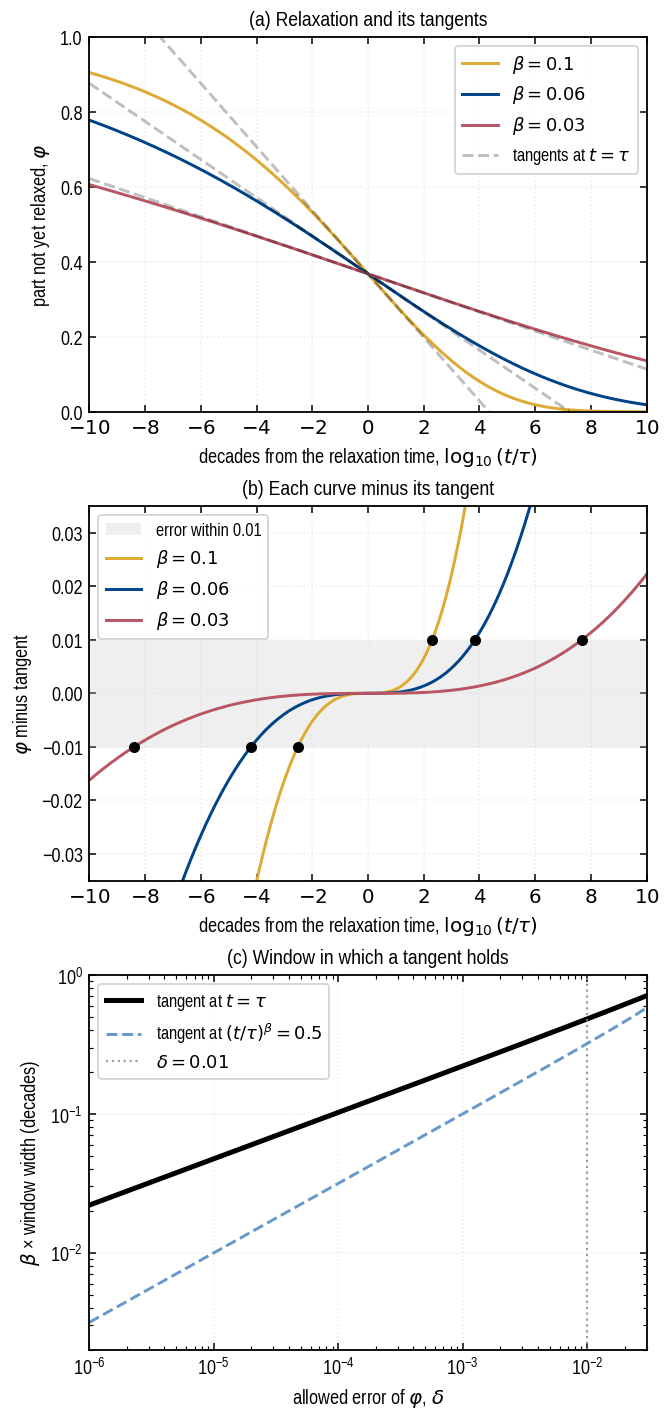

You wrote that the red curve in (a) hugs its dashed tangent almost across the frame, so a smaller $\beta$ makes more of the relaxation logarithmic. The first half is right: the straight stretch does cover more decades of time. The second half doesn't follow, and the markers in (b) let you test it.

**The test**

The black dots in (b) mark where each curve has drifted 0.01 away from its tangent. Take the two dots on the yellow curve, carry their horizontal positions up to (a), and read $\varphi$ on the yellow curve at both. Subtract. Now do the same for red.

You should land on the same pair of heights, and blue gives that pair again. The line covers the same part of the relaxation in all three cases; only the time needed to pass through it differs.

The frame makes this easy to miss. It shows nearly all of the yellow curve's descent, but only the middle of the red one's. At the left edge, red has already lost about 0.4 of its starting value of 1, and at the right edge it still has more than 0.1 to go. The strongly bent ends of the red curve lie outside the plot.

**Why the heights agree**

These curves are evaluated from the stretched exponential

$$\varphi = \exp[-(t/\tau)^\beta],$$

where $\tau$ is the relaxation time. Define $u = \beta\ln(t/\tau)$ and it becomes $\varphi = \exp(-e^u)$, with no $\beta$ left over. There is one master curve, and $\beta$ only sets how far it is stretched along the logarithmic time axis. Halve $\beta$ and every feature becomes twice as wide in decades, at unchanged height.

So if $W$ is the width in decades between a curve's two dots, $\beta W$ must be the same for all three. Check it with yellow and red in (b), then compare your product with the black line in (c) where it meets the dotted vertical. That line is the same product, drawn for every allowed error $\delta$.

**What does change the logarithmic part**

The tolerance does. Follow the black line in (c) from $\delta = 10^{-6}$ to $10^{-3}$: three decades of error buy one decade of width. Hence

$$W \propto \frac{\delta^{1/3}}{\beta}.$$

The cube root comes from the place where the tangent touches. At $t=\tau$ the curve has its inflection point in logarithmic time, so the quadratic term is absent and the error starts as $u^3/(6e)$. You can see this in (b): each curve is very flat at the centre and leaves with opposite signs on the two sides.

The dashed blue line in (c) belongs to a tangent drawn earlier, where the curve still bends downward. Its error starts as a square, so over the same three decades of $\delta$ its width grows by about one and a half decades. Both widths scale as $1/\beta$; the inflection point changes only the power of $\delta$.

**From width to amount relaxed**

The tangent at $\tau$ falls by $\beta\ln 10/e \approx 0.847\,\beta$ per decade. Over the window it therefore falls by $0.847\,\beta W$. The curve itself falls by $2\delta$ less, because it starts $\delta$ below the line and ends $\delta$ above it:

$$\Delta\varphi \approx 0.847\,(\beta W) - 2\delta.$$

Put in your reading of $\beta W$ at $\delta = 0.01$. The result should match the subtraction you did in (a), within reading error.

**A new case**

Suppose your data cover six decades around $\tau$, and you know $\varphi$ to 0.001. How small must $\beta$ be for the tangent at $\tau$ to hold throughout?

At $\delta = 10^{-3}$ the black line in (c) stands at about 0.22, so

$$\beta \approx \frac{0.22}{6} \approx 0.037.$$

Any smaller $\beta$ also works. At this limiting value, the amount relaxed inside the window is

$$\Delta\varphi \approx 0.847\times 0.22 - 0.002 \approx 0.18.$$

Six decades of clean logarithmic behaviour would thus show you less than a fifth of the whole relaxation. With a still smaller $\beta$, the same six decades would show even less.

One caution if you apply this to a fit: a least-squares line is free to tilt away from the tangent, so it can stay within the same error over a longer interval. The limit above is for the tangent.

Now try $\beta = 0.2$ with an allowed error of $10^{-4}$. Read the black line, divide by $\beta$ for the width, then use the formula for $\Delta\varphi$. You should find about half a decade of time, containing a little under a tenth of the relaxation.